\section{The Rydberg--Ritz formula and the $\nu^{-3}$ laws for a short-range core}

\subsection{Premises and statement}

An electron moves about an ionic core of charge $Ze$, with $Z>0$, and mass $M$. The core stays in one internal state, and $I$ is the energy of that state with the electron at rest at infinity. The motion is nonrelativistic and the interaction is a central potential, so that the orbital angular momentum $l$ is conserved. The reduced mass $m_r=m_eM/(m_e+M)$ defines the energy $R_M=R_\infty m_r/m_e$ and the length $a_M=a_0m_e/m_r$, where $R_\infty$ is half a hartree and $a_0$ is the Bohr radius. The total energy $E$, the limit $I$ and $R_M$ keep ordinary units. All other energies are measured in units of $2R_M$, and lengths in units of $a_M$. The reduced radial function obeys
\begin{equation}
u''+\left[2\varepsilon-2V(r)-\frac{l(l+1)}{r^2}\right]u=0,
\qquad V(r)=-\frac{Z}{r}\quad\text{for } r\ge r_0 .
\label{eq:radial}
\end{equation}
The potential is real, independent of energy and continuous for $r>0$, and $rV$ is bounded. Below threshold the effective quantum number $\nu$ is defined by
\begin{equation}
\varepsilon=\frac{E-I}{2R_M}=-\frac{Z^2}{2\nu^2},
\qquad \dot\nu=\frac{\nu^3}{Z^2}.
\label{eq:nu}
\end{equation}
A dot denotes $\partial/\partial\varepsilon$ and a prime $\partial/\partial r$. We write $\kappa=Z/\nu$, $\eta=\nu^{-2}$ and $W[a,b]=ab'-a'b$, and we take $\nu>l+1$. A quantity is called smooth if it has continuous energy derivatives of all orders on an interval that ends at, and includes, $\varepsilon=0$.

Each derivation below establishes two relations. The first is that the bound levels satisfy
\begin{equation}
\nu+\mu(\varepsilon)=n,
\label{eq:Q}
\end{equation}
with $n$ an integer and with a smooth quantum defect $\mu$. The second is that the bound function of unit norm is
\begin{equation}
u_n(r)=\left(\frac{\nu^3}{Z^2}+\dot\mu\right)^{-1/2}\varphi(\varepsilon_n,r),
\label{eq:N}
\end{equation}
where $\varphi/r^{l+1}$ is smooth in energy, uniformly on any bounded range of $r$. The Ritz formula and the scaling laws follow from these two relations by algebra that is common to both routes.

\paragraph{Levels.} Since $\eta=-2\varepsilon/Z^2$, Taylor's theorem gives $\mu=\mu_0+\mu_1\eta+\mu_2\eta^2+O(\eta^3)$, with $\mu_1=-Z^2\dot\mu(0)/2$. The derivative $d\mu/d\nu$ tends to zero, so $\nu+\mu$ increases monotonically at large $\nu$ and each sufficiently large $n$ labels one level. One iteration of Eq.~\eqref{eq:Q} gives $\eta=(n-\mu_0)^{-2}+2\mu_1(n-\mu_0)^{-5}+O(n^{-7})$. Hence
\begin{equation}
\begin{aligned}
E_n&=I-\frac{R_MZ^2}{(n-\mu)^2},\\
\mu&=\mu_0+\frac{\mu_1}{(n-\mu_0)^2}+\frac{\mu_2}{(n-\mu_0)^4}
+\frac{2\mu_1^2}{(n-\mu_0)^5}+O(n^{-6}).
\end{aligned}
\label{eq:ritz}
\end{equation}
This is the Rydberg--Ritz formula. The expansion of $\mu$ is even in $1/\nu$, whereas its expansion in $1/(n-\mu_0)$ acquires an odd term at fifth order.

\paragraph{Spacing.} Let $\bar\nu$ be the mean of $\nu_n$ and $\nu_{n+1}$ and let $d$ be their difference. Equation~\eqref{eq:ritz} gives $d=1+O(\bar\nu^{-3})$, so that
\begin{equation}
\Delta E_n=E_{n+1}-E_n
=\frac{2R_MZ^2\,\bar\nu d}{(\bar\nu^2-d^2/4)^2}
=\frac{2R_MZ^2}{\bar\nu^3}\left[1+\frac{1}{2\bar\nu^2}+O(\bar\nu^{-3})\right].
\label{eq:spacing}
\end{equation}
With $\nu_n$ in place of $\bar\nu$, the spacing is $2R_MZ^2/\nu_n^3$ up to a relative correction of order $1/\nu_n$.

\paragraph{Core-localised quantities.} Let $X(r)$ vanish beyond a radius $r_c$ that does not depend on $n$, and let $r^{2l+2}|X|$ be integrable. Then $\mathcal X(\varepsilon)=\int_0^{r_c}X\varphi^2\,dr$ is smooth, and Eq.~\eqref{eq:N} gives
\begin{equation}
\langle X\rangle_n=\frac{Z^2\,\mathcal X(\varepsilon_n)}{\nu^3+Z^2\dot\mu}
=\frac{Z^2\,\mathcal X(0)}{\nu^3}+O(\nu^{-5}).
\label{eq:core}
\end{equation}
Every such expectation value with $\mathcal X(0)\ne0$ therefore scales as $\nu^{-3}$.

The same factor governs autoionisation. Let a weak coupling $V_c(r)$, confined to $r<r_c$, connect the series to an open channel whose real radial function $\chi$ is normalised per unit energy and is smooth in energy. To lowest order in $V_c$ the golden rule gives the width $\Gamma_n=2\pi(\int u_nV_c\chi\,dr)^2$, which carries the factor $Z^2/\nu^3$ of Eq.~\eqref{eq:N}. The ratio of width to spacing then tends to the threshold value of $2\pi(\int\varphi V_c\chi\,dr)^2$.

\subsection{First derivation: matching to Coulomb functions}

\paragraph{Solutions outside the core.} Define
\begin{equation}
K(t,r)=\frac{e^{2t-rs}}{S^{2l+2}},
\qquad S=\nu\sinh\frac{t}{\nu},
\qquad s=\kappa\coth\frac{t}{\nu}.
\label{eq:K}
\end{equation}
The relations $s^2-\kappa^2=Z^2/S^2$, $ds/dt=-Z/S^2$ and $d\ln S/dt=s/Z$ give
\begin{equation}
\begin{aligned}
\left[\partial_r^2-\frac{l(l+1)}{r^2}+\frac{2Z}{r}-\kappa^2\right]r^{l+1}K
&=r^lK\left[\frac{Z^2r}{S^2}+2Z-(2l+2)s\right]\\
&=Zr^l\,\partial_tK .
\end{aligned}
\label{eq:total}
\end{equation}
An integral of $r^{l+1}K$ over $t$ thus solves the Coulomb equation if $K$ vanishes at both ends of the path. For $r>0$ it vanishes as $t\to0$ along the positive real axis and as $\operatorname{Re}t\to-\infty$. Let the path $\gamma$ run along the real axis from $0$ to $1$, along the upper unit semicircle to $-1$, and along the real axis to $-\infty$. Two real solutions $f$ and $g$ are defined by
\begin{equation}
g+if=\mathcal N r^{l+1}\int_\gamma K\,dt,
\qquad \mathcal N=\frac1\pi\sqrt{\frac2A}\left(\frac Z2\right)^{l+1/2},
\qquad A=\prod_{j=1}^{l}\left(1-j^2\eta\right),
\label{eq:fg}
\end{equation}
with $A=1$ for $l=0$.

\paragraph{Wronskian.} The kernel is real on the real axis, so the imaginary part of the integral comes from the semicircle and equals $\pi$ times the residue of $K$ at $t=0$. At $r=0$ this residue is that of $e^{2t}S^{-2l-2}$; call it $c_l$. For $l\ge1$,
\begin{equation}
\frac{d^2}{dt^2}S^{-2l}=2l(2l+1)\,S^{-2l-2}+4l^2\eta\,S^{-2l}.
\end{equation}
Multiplying by $e^{2t}$ and integrating twice by parts round the origin gives $2l(2l+1)c_l=4(1-l^2\eta)c_{l-1}$. Since $c_0=2$, it follows that $c_l=2^{2l+1}A/(2l+1)!$. As $r\to0$ the real part of the integral is dominated by small positive $t$, where $K\simeq e^{-Zr/t}t^{-2l-2}$, and it approaches $(2l)!\,(Zr)^{-2l-1}$. Thus
\begin{equation}
f\simeq\pi\mathcal Nc_l\,r^{l+1},
\qquad g\simeq\frac{\mathcal N(2l)!}{Z^{2l+1}}\,r^{-l},
\qquad W[g,f]=\frac2\pi .
\label{eq:wronskian}
\end{equation}
The Wronskian is independent of $r$, so its value at the origin holds everywhere, and $f$ and $g$ are linearly independent.

\paragraph{Smoothness at threshold.} With $y^2=\eta t^2$ one has $s=(Z/t)\,y\coth y$ and $1/S=(1/t)\,y/\sinh y$. Both functions of $y$ are even, so $K$ is analytic in $\eta$ on the semicircle. For real $y$ their derivatives with respect to $y^2$ are bounded. Each $\eta$ derivative of $K$ is therefore bounded by $e^{-Zr/t}$ times a power of $1/t$ on $0<t\le1$, and by $e^{2t}$ times a power of $|t|$ on $t\le-1$, with constants that are uniform down to $\eta=0$. Differentiation under the integral is permitted to any order, and $f$, $g$, $f'$ and $g'$ are smooth at each $r>0$.

To first order in $\eta$, $s=Z/t+Z\eta t/3$ and $S^{-2l-2}=t^{-2l-2}[1-(l+1)\eta t^2/3]$. Put $x=\sqrt{8Zr}$ and $C_j=-Y_j(x)+iJ_j(x)$, where $J_j$ and $Y_j$ are Bessel functions. Schl\"afli's integral reads $\int_\gamma e^{2t-Zr/t}\,t^{-j-1}dt=\pi(4/x)^jC_j$. Together with the expansion of $A^{-1/2}$ it gives
\begin{equation}
\begin{aligned}
\frac{g+if}{\sqrt{2r}}=C_{2l+1}+\eta\Big[&\frac{l(l+1)(2l+1)}{12}\,C_{2l+1}
-\frac{x^3}{96}\,C_{2l}\\
&-\frac{(l+1)x^2}{48}\,C_{2l-1}\Big]+O(\eta^2).
\end{aligned}
\label{eq:bessel}
\end{equation}

\paragraph{The decaying solution.} The singularities of $K$ lie at integer multiples of $i\pi\nu$. By Cauchy's theorem $\gamma$ may be deformed to run from $0$ to $1$, vertically to $1+i\pi\nu/2$, and horizontally to $-\infty+i\pi\nu/2$. On the horizontal piece, where $t=\tau+i\pi\nu/2$, one has $s=\kappa\tanh(\tau/\nu)$ and $S=i\nu\cosh(\tau/\nu)$. There $e^{-i\pi\nu}K$ is real, and this piece drops out of the combination
\begin{equation}
w=\operatorname{Im}\left[e^{-i\pi\nu}(g+if)\right]=f\cos\pi\nu-g\sin\pi\nu .
\label{eq:w}
\end{equation}
On the other two pieces $\operatorname{Re}s$ has a positive lower bound. Hence $w$ is the solution that decays exponentially at large $r$. Its rapid variation with energy near threshold is contained in the two trigonometric factors.

\paragraph{Matching.} Let $v$ be the solution of Eq.~\eqref{eq:radial} with $v/r^{l+1}\to1$ at the origin. This boundary condition is independent of energy and $rV$ is bounded, so by Poincar\'e's theorem $v$ and $v'$ are entire functions of $\varepsilon$. Outside the core $v$ is a combination of $f$ and $g$. We define $\mu$, and a multiple $\varphi$ of $v$, by
\begin{equation}
\varphi=f\cos\pi\mu+g\sin\pi\mu\qquad(r\ge r_0).
\label{eq:phi}
\end{equation}
Equation~\eqref{eq:wronskian} gives $W[\varphi,g+if]=-(2/\pi)e^{-i\pi\mu}$. In terms of $\Omega=W[v,g+if]$, evaluated at $r_0$, this means
\begin{equation}
\tan\pi\mu=-\frac{\operatorname{Im}\Omega}{\operatorname{Re}\Omega},
\qquad \varphi=\pm\frac{2v}{\pi|\Omega|}.
\label{eq:match}
\end{equation}
The function $\Omega$ is smooth. It cannot vanish, for then $f$ and $g$ would both be proportional to $v$. A continuous branch of $\mu$ is therefore smooth, and so is $\varphi$. A change of branch shifts $\mu$ and $n$ by the same integer and leaves $\nu$ unchanged.

A bound state requires $\varphi$ to be proportional to $w$ outside the core. Equations~\eqref{eq:w} and \eqref{eq:phi} give
\begin{equation}
W[\varphi,w]=\frac2\pi\sin\pi(\nu+\mu),
\end{equation}
which vanishes when $\nu+\mu$ is an integer $n$. This proves Eq.~\eqref{eq:Q}, and at such an energy $w=(-1)^n\varphi$.

\paragraph{Normalisation.} Differentiating Eq.~\eqref{eq:radial} with respect to energy gives $W[u,\dot u]'=-2u^2$ for any family of solutions. We apply this identity to $\varphi$ inside the core and to $w$ outside it. The boundary terms at the origin and at infinity vanish, so at a level
\begin{equation}
\int_0^\infty\varphi^2\,dr=\frac12\Big(W[w,\dot w]-W[\varphi,\dot\varphi]\Big)_{r=r_0}.
\label{eq:green}
\end{equation}
Both functions have the form $F=f\cos\theta+g\sin\theta$, with $\theta=-\pi\nu$ for $w$ and $\theta=\pi\mu$ for $\varphi$. Since $W[F,\partial_\theta F]=-2/\pi$,
\begin{equation}
W[F,\dot F]=W[F,\dot f\cos\theta+\dot g\sin\theta]-\frac2\pi\,\dot\theta .
\end{equation}
At a level the two angles differ by $n\pi$. The first term on the right is then the same for both functions and cancels in Eq.~\eqref{eq:green}, leaving
\begin{equation}
\int_0^\infty\varphi^2\,dr=\dot\nu+\dot\mu=\frac{\nu^3}{Z^2}+\dot\mu .
\end{equation}
This proves Eq.~\eqref{eq:N}, and Eqs.~\eqref{eq:ritz}--\eqref{eq:core} follow.

\subsection{Second derivation: semiclassical action}

\paragraph{Quantisation.} Langer's substitution $r=e^\rho$, $u=r^{1/2}\psi$ maps the half-line on to the whole line and turns Eq.~\eqref{eq:radial} into
\begin{equation}
\frac{d^2\psi}{d\rho^2}+r^2p^2\psi=0,
\qquad p^2=2\varepsilon-2V-\frac{\lambda^2}{r^2},
\qquad \lambda=l+\frac12 .
\label{eq:langer}
\end{equation}
We assume that near threshold $p^2$ is positive on a single interval $r_1<r<r_2$. We also assume that the inner turning point $r_1$ remains a simple zero at $\varepsilon=0$ and that $V$ is infinitely differentiable near it. In the leading WKB approximation, the solution that decays towards the origin continues into the allowed interval as
\begin{equation}
\varphi_{\rm sc}=\sqrt{\frac{2}{\pi p}}\,\sin\left(\int_{r_1}^rp\,dr+\frac\pi4\right),
\label{eq:wkb}
\end{equation}
where the constant factor is a convention. The solution that decays beyond $r_2$ has the same form, with the phase $\int_r^{r_2}p\,dr+\pi/4$. The two are proportional when their phases add up to a multiple of $\pi$, that is, when
\begin{equation}
\Phi(\varepsilon)\equiv\int_{r_1}^{r_2}p\,dr=\pi\left(n_r+\frac12\right),
\qquad n_r=0,1,2,\dots
\label{eq:bohr}
\end{equation}

\paragraph{The Coulomb action.} For the potential $-Z/r$ at all radii the momentum is $p_C=\kappa\sqrt D/r$, with $D=(r-r_-)(r_+-r)$. The turning points obey $r_++r_-=2Z/\kappa^2$ and $r_+r_-=\lambda^2/\kappa^2$. Between them the integrals of $1$, $r$ and $1/r$ with the weight $D^{-1/2}$ are $\pi$, $\pi(r_++r_-)/2$ and $\pi/\sqrt{r_+r_-}$. Writing $D/r=r_++r_--r-r_+r_-/r$, we obtain
\begin{equation}
\Phi_C=\int_{r_-}^{r_+}p_C\,dr
=\pi\kappa\left(\frac{r_++r_-}{2}-\sqrt{r_+r_-}\right)=\pi(\nu-\lambda).
\label{eq:coulombaction}
\end{equation}

\paragraph{The action of the core.} Choose a fixed radius $r_m\ge r_0$ that lies beyond the threshold positions of both $r_1$ and $r_-$. The outer turning point $r_+$ grows as $2\nu^2/Z$, so for large $\nu$ it lies beyond $r_m$ and coincides with $r_2$. From $r_m$ outwards $p$ and $p_C$ are equal, and that whole range cancels in the difference of the actions:
\begin{equation}
\pi\mu_{\rm sc}(\varepsilon)\equiv\Phi-\Phi_C
=\int_{r_1}^{r_m}p\,dr-\int_{r_-}^{r_m}p_C\,dr .
\label{eq:musc}
\end{equation}
Equations~\eqref{eq:bohr} and \eqref{eq:coulombaction} now give
\begin{equation}
\nu+\mu_{\rm sc}=n_r+\lambda+\frac12=n_r+l+1\equiv n .
\end{equation}

The integrals in Eq.~\eqref{eq:musc} extend over ranges that stay finite at threshold. By the implicit function theorem their lower limits are smooth in energy. Near each lower limit, taking the square root of the distance from the turning point as the variable gives a smooth integrand. Over the rest of each range the momentum is bounded away from zero and is smooth. Hence $\mu_{\rm sc}$ is smooth, which establishes Eq.~\eqref{eq:Q} within the approximation. The divergence of the action at threshold resides in the term $\pi\nu$, which does not depend on the core.

The momenta vanish at the lower limits, so differentiation of Eq.~\eqref{eq:musc} gives
\begin{equation}
\pi\dot\mu_{\rm sc}=\int_{r_1}^{r_m}\frac{dr}{p}-\int_{r_-}^{r_m}\frac{dr}{p_C}.
\label{eq:delay}
\end{equation}
The Ritz coefficient $\mu_1$ is thus $-Z^2/(2\pi)$ times the difference, at threshold, between the classical transit times from the inner turning point to $r_m$ with and without the core.

\paragraph{Normalisation.} In the norm integral we replace the squared sine of Eq.~\eqref{eq:wkb} by its mean, $1/2$, and omit the forbidden regions. Then
\begin{equation}
\int_0^\infty\varphi_{\rm sc}^2\,dr=\frac1\pi\int_{r_1}^{r_2}\frac{dr}{p}
=\frac{\dot\Phi}{\pi}=\frac{\nu^3}{Z^2}+\dot\mu_{\rm sc}.
\label{eq:period}
\end{equation}
Near the core, Eq.~\eqref{eq:wkb} is continued through the turning point by Langer's uniform form,
\begin{equation}
\varphi_{\rm sc}=\sqrt2\left(\frac{\xi}{p^2}\right)^{1/4}\operatorname{Ai}(-\xi),
\qquad \frac23|\xi|^{3/2}=\left|\int_{r_1}^r|p|\,dr\right|,
\label{eq:airy}
\end{equation}
in which $\xi$ has the sign of $r-r_1$. This function reduces to Eq.~\eqref{eq:wkb} for large positive $\xi$, is finite at $r_1$, and behaves as $r^{l+1}$ at the origin. At a fixed radius it is built from $p$ over a finite range, so it is smooth in energy by the argument used for $\mu_{\rm sc}$. This establishes Eq.~\eqref{eq:N} within the approximation, and Eqs.~\eqref{eq:ritz}--\eqref{eq:core} follow with $\mu_{\rm sc}$ and $\varphi_{\rm sc}$.

The norm in Eq.~\eqref{eq:period} is $T/2\pi$, where $T=2\int_{r_1}^{r_2}dr/p$ is the classical radial period. Equation~\eqref{eq:bohr} gives $d\varepsilon/dn=2\pi/T$. The spacing and the core-localised expectation values therefore share one factor, the radial frequency, whose leading term is $Z^2/\nu^3$.

\subsection{A model of the $np\pi$ series of H$_2$}

For the $np\pi$ series that converges to H$_2^+$ in $v^+=0$ we take $Z=1$, $l=1$ and $M=2m_p+m_e$, with $m_p$ the proton mass. This gives $R_M/hc=109707.4$~cm$^{-1}$. In the model the core keeps its vibrational and rotational state, and the $\pi$ series is represented by the components of the $p$ wave with projection $\pm1$ on the molecular axis. The net charge is assumed to be spread uniformly over a spherical shell of assumed radius $r_0=2$, in units of $a_M$. The numbers below belong to this model and are not data for the molecule.

Inside the shell $V=-Z/r_0$. Apart from a smooth real factor, which drops out of Eq.~\eqref{eq:match}, the regular solution is
\begin{equation}
v=\frac{\sin kr}{kr}-\cos kr,
\qquad k^2=2\varepsilon+\frac{2Z}{r_0}.
\label{eq:inner}
\end{equation}
Inserting this solution and Eq.~\eqref{eq:bessel} into Eq.~\eqref{eq:match}, on the branch $|\mu_0|<1/2$, gives
\begin{equation}
\mu_0=-0.06574,\qquad \mu_1=0.04710.
\label{eq:valuesA}
\end{equation}
Let $P_n$ be the probability of finding the electron inside the shell. Equation~\eqref{eq:core}, with $X=1$ for $r<r_0$, predicts that $\nu^3P_n$ tends to $0.3086$.

The assumed radius satisfies $2Zr_0>\lambda^2$, so the second route applies with $r_m=r_0$. Put $q=(2Zr_0-\lambda^2)^{1/2}$ and use $rp$ and $rp_C$ as integration variables. At threshold the first integral in Eq.~\eqref{eq:musc} is $q-\lambda\arctan(q/\lambda)$, and the second is twice as large. The two integrals in Eq.~\eqref{eq:delay} are $q(q^2+\lambda^2)/(4Z^2)$ and $q(q^2+3\lambda^2)/(6Z^2)$. Hence
\begin{equation}
\begin{aligned}
\mu_0^{\rm sc}&=-\frac1\pi\left(q-\lambda\arctan\frac q\lambda\right)=-0.07600,\\
\mu_1^{\rm sc}&=\frac{q\,(3\lambda^2-q^2)}{24\pi}=0.08773.
\end{aligned}
\label{eq:valuesB}
\end{equation}

The levels can also be found without expanding in $\eta$. The decaying Coulomb solution is proportional to $r^{l+1}e^{-\kappa r}U(l+1-\nu,2l+2,2\kappa r)$, where $U$ is Tricomi's confluent hypergeometric function. The levels are the zeros of its Wronskian with Eq.~\eqref{eq:inner} at $r_0$. By the Hellmann--Feynman theorem, $P_n$ is the derivative of $\varepsilon_n$ with respect to a constant added to $V$ inside the shell. Table~\ref{tab:levels} lists these direct results. The scaled spacing approaches unity as Eq.~\eqref{eq:spacing} requires, and $\nu^3P_n$ approaches the limit given by Eq.~\eqref{eq:core}.

The plot below shows the quantum defect against $\eta=\nu^{-2}$ for $Z=1$, $l=1$ and $r_0=2$, with the direct values $n-\nu_n$ of eight levels from $n=3$ upwards and the two-term Ritz forms of Eqs.~\eqref{eq:valuesA} and \eqref{eq:valuesB}. The direct values lie close to the line from Coulomb matching and approach it towards threshold, $\eta=0$. The semiclassical line is steeper and lies below them, and at threshold it is still too low by 0.0103.

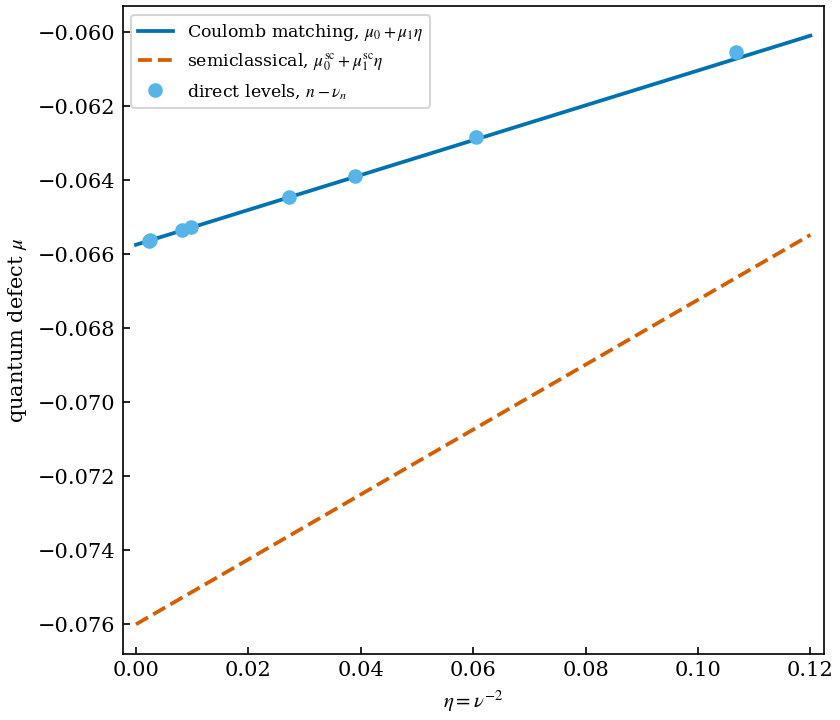

\begin{table}
\centering
\caption{Levels of the shell model. The Ritz column is $n-\mu_0-\mu_1/(n-\mu_0)^2$ with the coefficients of Eq.~\eqref{eq:valuesA}. The other columns come from the direct solution.}
\label{tab:levels}
\begin{tabular}{rccccc}
\hline
$n$ & $\nu$ & $\nu$ (Ritz) & $(I-E_n)/hc$ (cm$^{-1}$) & $\bar\nu^3\Delta E_n/2R_M$ & $\nu^3P_n$\\
\hline
3 & 3.06054 & 3.06073 & 11712.3 & 1.0432 & 0.2898\\
5 & 5.06388 & 5.06391 & 4278.3 & 1.0169 & 0.3019\\
10 & 10.06528 & 10.06528 & 1082.9 & 1.0046 & 0.3069\\
20 & 20.06563 & 20.06563 & 272.5 & 1.0012 & 0.3082\\
\hline
\end{tabular}
\end{table}

\subsection{What each route assumes}

\paragraph{Common premises.} Both routes start from Eq.~\eqref{eq:radial}: one channel, one value of $l$, a real energy-independent potential, and a pure Coulomb field beyond a finite radius. For the molecular series these premises exclude coupling to other vibrational or rotational states of the ion, mixing of partial waves, and multipole or polarisation terms outside $r_0$. Both routes obtain the Ritz expansion from Taylor's theorem with a remainder, so it is an asymptotic statement for large $n$ and needs no convergence of the infinite series. Equation~\eqref{eq:core} requires the range of $X$ to stay fixed as $n$ grows.

\paragraph{Coulomb-function matching.} The first route makes no approximation to Eq.~\eqref{eq:radial}, and Eqs.~\eqref{eq:Q} and \eqref{eq:N} hold for every level with $\nu>l+1$. It places no condition on the strength of the core potential, on its rate of variation or on the number of turning points. The core enters the quantum defect through the ratio of $v'$ to $v$ at $r_0$, and the property of the interior that the argument uses is the analyticity of $v$ in energy. The route determines $\mu$ modulo an integer, so the labelling of the levels is a convention.

\paragraph{Semiclassical action.} The second route uses no Coulomb wave functions. It assumes a single allowed interval, a simple inner turning point, the leading WKB form with its connection formulas, and the averaged norm integral. In return it fixes the integer part of the defect through $n=n_r+l+1$, and it expresses $\mu_0$ and $\mu_1$ as a difference of actions and a difference of transit times. Equation~\eqref{eq:musc} samples the classically allowed region: if the whole core is forbidden both with $V$ and with $-Z/r$, it gives $\mu_{\rm sc}=0$, whereas Eq.~\eqref{eq:match} depends on $V$ throughout the core.

The momentum near the core tends to a fixed function as $n\to\infty$, so large $n$ does not remove the WKB error in the defect. In the shell model $\mu_0^{\rm sc}-\mu_0=-0.0103$. By Eq.~\eqref{eq:ritz}, a small error $\delta\mu$ displaces a level by $-2R_MZ^2\,\delta\mu/\nu^3$, which at large $n$ is a fixed fraction $-\delta\mu$ of the spacing. At $n=10$ the two-term Ritz formula with the coefficients of Eq.~\eqref{eq:valuesB} places the level 2.1~cm$^{-1}$ above the direct result. The two routes thus give the same form of the level formula and the same powers of $\nu$, and they differ in the coefficients that describe the core.